Dear colleague,

The powers that a pumped varactor exchanges with its circuit at the mixing frequencies obey two sum rules, the Manley–Rowe relations. I derive them for you in a chain of problems and then apply them to your parametric amplifier, with its signal at 4 GHz and its pump at 20 GHz. These frequencies are in the ratio 1 : 5, while the general proof needs an irrational ratio, so your case gets a step of its own.

My premises are these. The varactor is a two-terminal capacitor whose voltage is a smooth (infinitely differentiable), single-valued function of its charge, v = V(q), with no explicit dependence on time. The current I = dq/dt flows into the terminal at which v is counted positive, so vI is the power entering the capacitor, and a negative power is one that it delivers. With the stored energy U(q) defined by dU/dq = V(q), we have vI = dU/dt: the element is lossless. Any series resistance is counted with the outside circuit. I write j for the imaginary unit, a star for the complex conjugate, and ω = 2πf for every frequency.

Problem 1. The power at one mixing frequency

The capacitor is driven at two positive frequencies f₁ and f₂ whose ratio is irrational. Assume a steady state in which the charge is q(t) = Q(θ₁,θ₂), with θ₁ = ω₁t and θ₂ = ω₂t, where Q is smooth and has period 2π in each phase. Find the average power entering at each frequency in terms of the Fourier coefficients of charge and voltage.

Solution. Because V is single-valued, V(Q) has the same two periods as Q. Both have absolutely convergent Fourier series over all integers m and n:

Q = Σ q(m,n) exp[j(mθ₁ + nθ₂)],
V(Q) = Σ v(m,n) exp[j(mθ₁ + nθ₂)].   (1)

Charge and voltage are real, so q(−m,−n) = q(m,n)* and v(−m,−n) = v(m,n)*. The term (m,n) has the signed frequency f(m,n) = mf₁ + nf₂. Since f₁/f₂ is irrational, different pairs have different signed frequencies, and f(m,n) is nonzero for every pair other than (0,0).

The pairs (m,n) and (−m,−n) together make one real oscillation, which I call a line. Its frequency is |f(m,n)| and its peak charge is 2|q(m,n)|. Differentiating with respect to time gives the current coefficients I(m,n) = jω(m,n)q(m,n). The current has no constant term, so no power enters at zero frequency.

In the time average of vI, a product of two exponentials survives when their frequencies cancel and averages to zero otherwise. Each line therefore contributes v(m,n)I(m,n)* plus its complex conjugate. Using Re(−jz) = Im z, we find the power entering at that line:

P(m,n) = 2 Re[v(m,n)I(m,n)*] = 4π f(m,n) Im[v(m,n)q(m,n)*].   (2)

Reversing the signs of both indices reverses both f(m,n) and the imaginary part. Hence P(−m,−n) = P(m,n), and either symbol stands for the whole power of the line. For a linear capacitor v(m,n) is a real multiple of q(m,n), and every P(m,n) vanishes; a transfer of power between lines requires a nonlinear V.

Problem 2. Two averages that vanish

Treat θ₁ and θ₂ as independent variables, and let ⟨…⟩ denote the average over the square in which each runs from 0 to 2π. Show that

⟨V(Q) ∂Q/∂θ₁⟩ = 0 and ⟨V(Q) ∂Q/∂θ₂⟩ = 0.   (3)

Solution. By the chain rule, V(Q) ∂Q/∂θ₁ = ∂U(Q)/∂θ₁. Hold θ₂ fixed and integrate over one period of θ₁. The result is U(Q(2π,θ₂)) − U(Q(0,θ₂)), which is zero because Q returns to its starting value and U depends on the charge alone. Averaging this zero over θ₂ gives the first statement. Exchanging the two phases gives the second.

Each inner integral is the integral of v dq around a closed cycle of the charge. A single-valued law retraces its own curve in the plane of q and v and encloses no area. With two independent phases there are two independent ways to run such a cycle, and so there are two conditions.

Problem 3. The Manley–Rowe relations

Express (3) through the powers P(m,n), and show that the result contains the conservation of energy.

Solution. The Fourier coefficients of ∂Q/∂θ₁ are jm q(m,n). Parseval's theorem for the two real functions V(Q) and ∂Q/∂θ₁ gives

⟨V(Q) ∂Q/∂θ₁⟩ = Σ (−jm) v(m,n)q(m,n)* = Σ m Im[v(m,n)q(m,n)*],

where the sums run over all integer pairs, and the last step takes the real part of a quantity that is real. Terms with m = 0 contribute nothing. The terms (m,n) and (−m,−n) are equal, so we may keep those with m ≥ 1 and double them. By (2), twice the imaginary part is P(m,n)/[2πf(m,n)], and therefore

⟨V(Q) ∂Q/∂θ₁⟩ = (1/2π) Σ(m ≥ 1) Σ(all n) m P(m,n)/f(m,n).   (4)

The same steps for θ₂ bring down n in place of m. Both averages vanish by (3), which leaves

Σ(m ≥ 1) Σ(all n) m P(m,n)/(mf₁ + nf₂) = 0,   (5)

Σ(n ≥ 1) Σ(all m) n P(m,n)/(mf₁ + nf₂) = 0.   (6)

These are the Manley–Rowe relations. You may start the outer sums at zero, provided that you omit the pair (0,0), since the added terms have zero weight. The denominators keep their signs: a pair with mf₁ + nf₂ < 0 enters with a negative denominator.

For the energy balance, note that each summand is unchanged when both indices change sign. Each of (5) and (6) is thus a sum over the distinct lines, each line counted once, whichever of its two labels we use. Multiply (5) by f₁ and (6) by f₂ and add. Every line acquires the weight (mf₁ + nf₂)/(mf₁ + nf₂) = 1, so the powers of all lines add to zero.

The proof used a smooth, single-valued, time-independent V, an irrational f₁/f₂ and a steady state of the form (1). Within these premises the relations hold for any shape of V, any drive amplitude and any outside circuit.

Problem 4. Three active lines

Let f₁ = fₛ be a signal frequency and f₂ = fₚ > fₛ a pump frequency. Suppose that the outside circuit lets power flow at these two and at one further line. Find the ratios of the powers when that line is (a) the idler, fᵢ = fₚ − fₛ, and (b) the sum frequency, f₊ = fₚ + fₛ.

Solution. (a) The signal is the pair (1,0) and the pump is (0,1). The idler enters (5) as (1,−1), with denominator −fᵢ, and enters (6) as (−1,1), with denominator +fᵢ. The two relations read

Pₛ/fₛ − Pᵢ/fᵢ = 0 and Pₚ/fₚ + Pᵢ/fᵢ = 0,

so that

Pₛ/fₛ = Pᵢ/fᵢ = −Pₚ/fₚ.   (7)

If the idler circuit absorbs power, Pᵢ is negative. Then Pₚ is positive and Pₛ is negative: the capacitor takes power from the pump and delivers power at the signal frequency as well as at the idler. A one-port that delivers power at the frequency at which it is driven has a negative resistance there. If you prevent the idler from carrying power, (7) makes Pₛ zero, so dissipation at the idler is a condition for this amplification.

(b) The sum frequency is the pair (1,1) in both relations, and

Pₛ/fₛ = Pₚ/fₚ = −P₊/f₊.

A load that absorbs power at f₊ now makes Pₛ positive, so the signal source sees a positive resistance. The power delivered at f₊ is f₊/fₛ times the signal power absorbed. From here on I take case (a), which is the one that describes your amplifier.

Problem 5. A junction varactor

Model the varactor as a one-sided abrupt junction of area A and permittivity ε, with a uniform donor density N on its lightly doped side. Use the depletion approximation, keep the junction reverse biased, and assume that no conduction current crosses it. Find V(q), and verify (7) directly for a charge that contains the signal, idler and pump lines and no others.

Solution. A depleted layer of width w holds the charge eNAw, where e is the elementary charge. By Gauss's law the field falls linearly from eNw/ε to zero across the layer, so the potential drop is eNw²/(2ε). The drop is thus proportional to the square of the depletion charge. Let q₀ be that charge at the bias point, and V₀ the drop there, which is the built-in voltage plus the reverse bias. Measuring charge and voltage from the bias point, we obtain

V(q) = V₀(1 + q/q₀)² − V₀ = S₀q + βq²,   (8)

with S₀ = 2V₀/q₀ and β = S₀/(2q₀). The elastance S₀ is the reciprocal of the differential capacitance C₀ at the bias point, so q₀ = 2C₀V₀.

Write the charge as

q = a exp(jωₛt) + b exp(jωᵢt) + c exp(jωₚt) + complex conjugate.   (9)

In q², the signal frequency arises as fₚ − fᵢ, the idler as fₚ − fₛ and the pump as fₛ + fᵢ. Each of these products occurs twice in the square, so the voltage coefficients at the three lines are

vₛ = S₀a + 2βcb*,
vᵢ = S₀b + 2βca*,
vₚ = S₀c + 2βab.   (10)

The square also produces voltages at other frequencies, but no current flows there and they carry no power. When we insert (10) into (2), the terms in S₀ drop out because they give real products. With K = Im(ca*b*), and Im(abc*) = −K, the powers are

Pₛ = 4βωₛK,  Pᵢ = 4βωᵢK,  Pₚ = −4βωₚK.   (11)

Dividing each by its frequency gives (7), with the common value 8πβK. The sign of K, set by the relative phase of the three lines, decides whether the pump gives or receives power.

Problem 6. Your commensurate frequencies

In your amplifier fₚ = 5fₛ and fᵢ = 4fₛ, so the idler coincides with the fourth harmonic of the signal and the premise of Problem 1 fails. Keep the three-line charge (9), and let V be a polynomial of degree d. Show that (7) still holds for d ≤ 3, and that it can fail for d = 4.

Solution. The three lines still have distinct frequencies, so the power at each is still given by (2), provided that we use the total voltage coefficient at that frequency. What can change is this coefficient, because mixing products that were distinct may now coincide.

Each contribution to the power at one line is a product of at most d factors from (9), supplied by the voltage, and one factor supplied by the current. Its time dependence is exp[j(kₛωₛ + kᵢωᵢ + kₚωₚ)t], with integers that satisfy

|kₛ| + |kᵢ| + |kₚ| ≤ d + 1.

It survives the time average when kₛ + 4kᵢ + 5kₚ = 0. Define the integers k = −kₚ and l = k − kᵢ. Every solution then has the form

kₛ = k + 4l,  kᵢ = k − l,  kₚ = −k.

The solutions with l = 0 express fₛ + fᵢ = fₚ and are the ones present at an irrational ratio. The additional solutions have l ≠ 0, and for them

|kₛ| + |kᵢ| ≥ |kₛ − kᵢ| = 5|l| ≥ 5.

They require d ≥ 4. For d ≤ 3, each ratio P/f is therefore the same function of a, b and c as at an irrational frequency ratio, and (7) holds.

For a counterexample take V = γq⁴, with a constant γ, and set c = 0, so that Pₚ = 0. The fourth power of (9) has the coefficient 4b(a*)³ at fₛ and the coefficient a⁴ at 4fₛ. With ωᵢ = 4ωₛ, equation (2) gives

Pₛ = 8γωₛ Im[b(a*)⁴] = −Pᵢ.

This capacitor is a frequency quadrupler. It conserves energy, but it violates (7) whenever the imaginary part is nonzero, since (7) with Pₚ = 0 would make both powers vanish.

The junction law (8) has d = 2. Equations (7), (10) and (11) therefore apply at your frequencies, on the premise that the current is confined to the three lines.

Problem 7. Negative resistance and gain

Give the junction a series resistance r. Ideal filters confine the current to the three lines, and at each line an inductive reactance S₀/ω tunes out the elastance S₀. The signal loop is fed through an ideal circulator by a transmission line of real impedance R₀, with available power P₀. The idler loop has no source and has the total resistance Rᵢ, which includes r. The pump source is adjusted to hold c at a chosen value. Find the reflection gain G and the pump power that the capacitor converts.

Solution. At the signal frequency the current coefficient is Iₛ = jωₛa. The voltage across the tuning reactance is j(S₀/ωₛ)Iₛ = −S₀a, which cancels the first term of vₛ in (10); the same happens in the idler loop. If E is the Fourier coefficient of the signal source voltage, Kirchhoff's voltage law gives

E = (R₀ + r)jωₛa + 2βcb*,
0 = Rᵢjωᵢb + 2βca*.   (12)

The second equation yields b = 2jβca*/(ωᵢRᵢ). The coupling term in the first then becomes

2βcb* = −4jβ²|c|²a/(ωᵢRᵢ) = −RₙIₛ,

where

Rₙ = 4β²|c|²/(ωₛωᵢRᵢ) = μ²S₀²/(ωₛωᵢRᵢ),  μ = |c|/q₀.   (13)

The pumped capacitor presents the negative resistance −Rₙ, independent of the phase of the pump. The signal current is Iₛ = E/(R₀ + r − Rₙ). At Rₙ = R₀ + r, equations (12) have a nonzero solution with E = 0, which is the threshold of oscillation; I take Rₙ below this value.

The transmission line is terminated by Z = r − Rₙ, so its reflection coefficient is (Z − R₀)/(Z + R₀), and the power gain is

G = [(R₀ − r + Rₙ)/(R₀ + r − Rₙ)]².   (14)

Subtracting 1 gives G − 1 = 4R₀(Rₙ − r)/(R₀ + r − Rₙ)², so you have gain when Rₙ exceeds r.

A source of peak voltage 2|E| has the available power P₀ = |E|²/(2R₀). Hence |Iₛ|² = 2R₀P₀/(R₀ + r − Rₙ)², and the capacitor delivers at the signal frequency

−Pₛ = 2Rₙ|Iₛ|² = (G − 1)P₀ Rₙ/(Rₙ − r).   (15)

Of this, (G − 1)P₀ is added to the reflected wave and 2r|Iₛ|² heats the series resistance. Relation (7) now gives the other two powers without any further circuit analysis:

−Pᵢ = (fᵢ/fₛ)(−Pₛ),
Pₚ = (fₚ/fₛ)(G − 1)P₀ Rₙ/(Rₙ − r).   (16)

In the range r < Rₙ < R₀ + r, the converted pump power is thus at least fₚ/fₛ times the added signal power, with equality for r = 0.

Problem 8. The power budget of your amplifier

Take fₛ = 4 GHz and fₚ = 20 GHz, and ask for a power gain G = 100, or 20 dB, with P₀ = 1 nW. For the model diode I assume C₀ = 0.5 pF, a built-in voltage of 1 V, a reverse bias of 3 V and r = 1 Ω. For the circuit I assume R₀ = 25 Ω and Rᵢ = 3 Ω. Find the required pump amplitude, check that the junction stays reverse biased, and find where the power goes.

Solution. The idler lies at 16 GHz. The resistances, charges and absolute powers that follow belong to the model, since they rest on the assumed parameters. Solving (14) below threshold gives

Rₙ = r + R₀(√G − 1)/(√G + 1) = 21.5 Ω,

against a threshold of 26 Ω. From (13), μ = √(RₙωₛωᵢRᵢ)/S₀ = 0.202. With V₀ = 4 V the bias charge is q₀ = 4 pC, so the pump must maintain |c| = 0.807 pC.

The signal current gives |a| = |Iₛ|/ωₛ = 1.96 fC, and the idler equation gives |b| = 2.62 fC. The charge excursion cannot exceed 2(|a| + |b| + |c|), which is the fraction 0.406 of q₀. By (8) the potential drop across the junction then stays at or above 1.41 V. This exceeds the built-in voltage, so the junction remains reverse biased throughout the cycle, as Problem 5 requires.

Equations (15) and (16) give the powers at the lossless capacitor:

taken in at the pump frequency, Pₚ = 519.2 nW;
delivered at the idler frequency, −Pᵢ = 415.4 nW;
delivered at the signal frequency, −Pₛ = 103.8 nW.

Each of these, divided by its own frequency, equals 2.60 × 10⁻¹⁷ J.

Of the signal power delivered, 99 nW is added to the reflected wave and 4.84 nW heats r. The idler power divides in proportion to the resistances in its loop, so the external idler load, Rᵢ − r, receives 277 nW. The pump current also flows through r and dissipates 2rωₚ²|c|² = 20.5 mW there. Your pump source has to supply this in addition to Pₚ; it does not enter (7), because r lies outside the capacitor.

The three curves keep a constant spacing on the logarithmic scale, because (7) fixes the ratios of the powers however hard you pump. They show Pₚ, −Pᵢ and −Pₛ from (13), (15) and (16) against the pump amplitude μ, with P₀ = 1 nW and the assumed diode and circuit held fixed. All three rise ever more steeply toward the threshold of oscillation at μ = 0.222, just beyond the right edge; the vertical line marks your operating point, μ = 0.202.

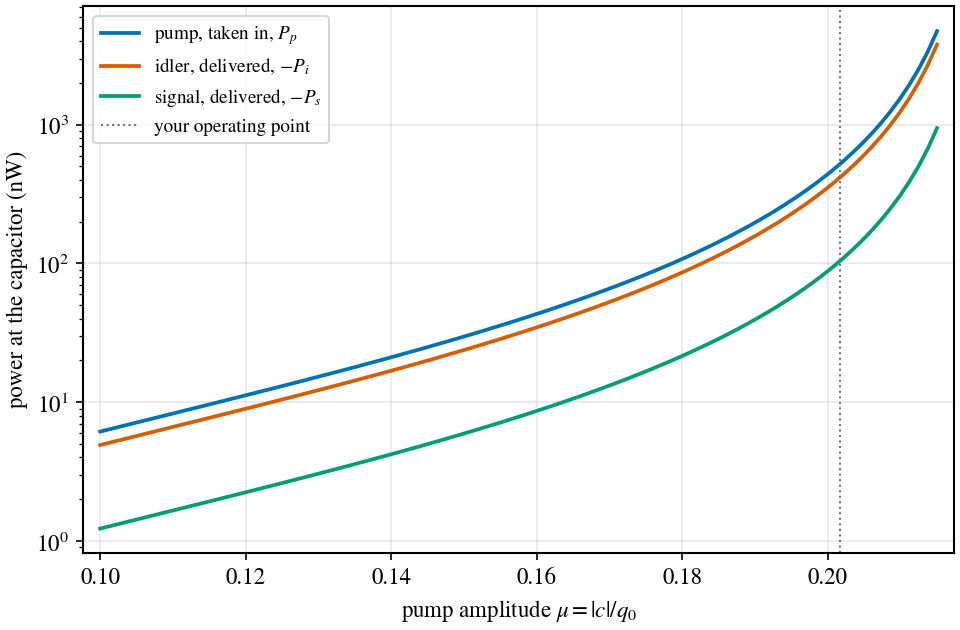

The division of the converted power is independent of the assumed parameter values. For a lossless capacitor with a law of degree two or three, and with current confined to your three lines, (7) fixes

Pₚ : (−Pᵢ) : (−Pₛ) = 5 : 4 : 1.

Of the power that your varactor converts from the 20 GHz pump, one fifth goes to the 4 GHz signal, and four fifths must be absorbed in the idler circuit at 16 GHz.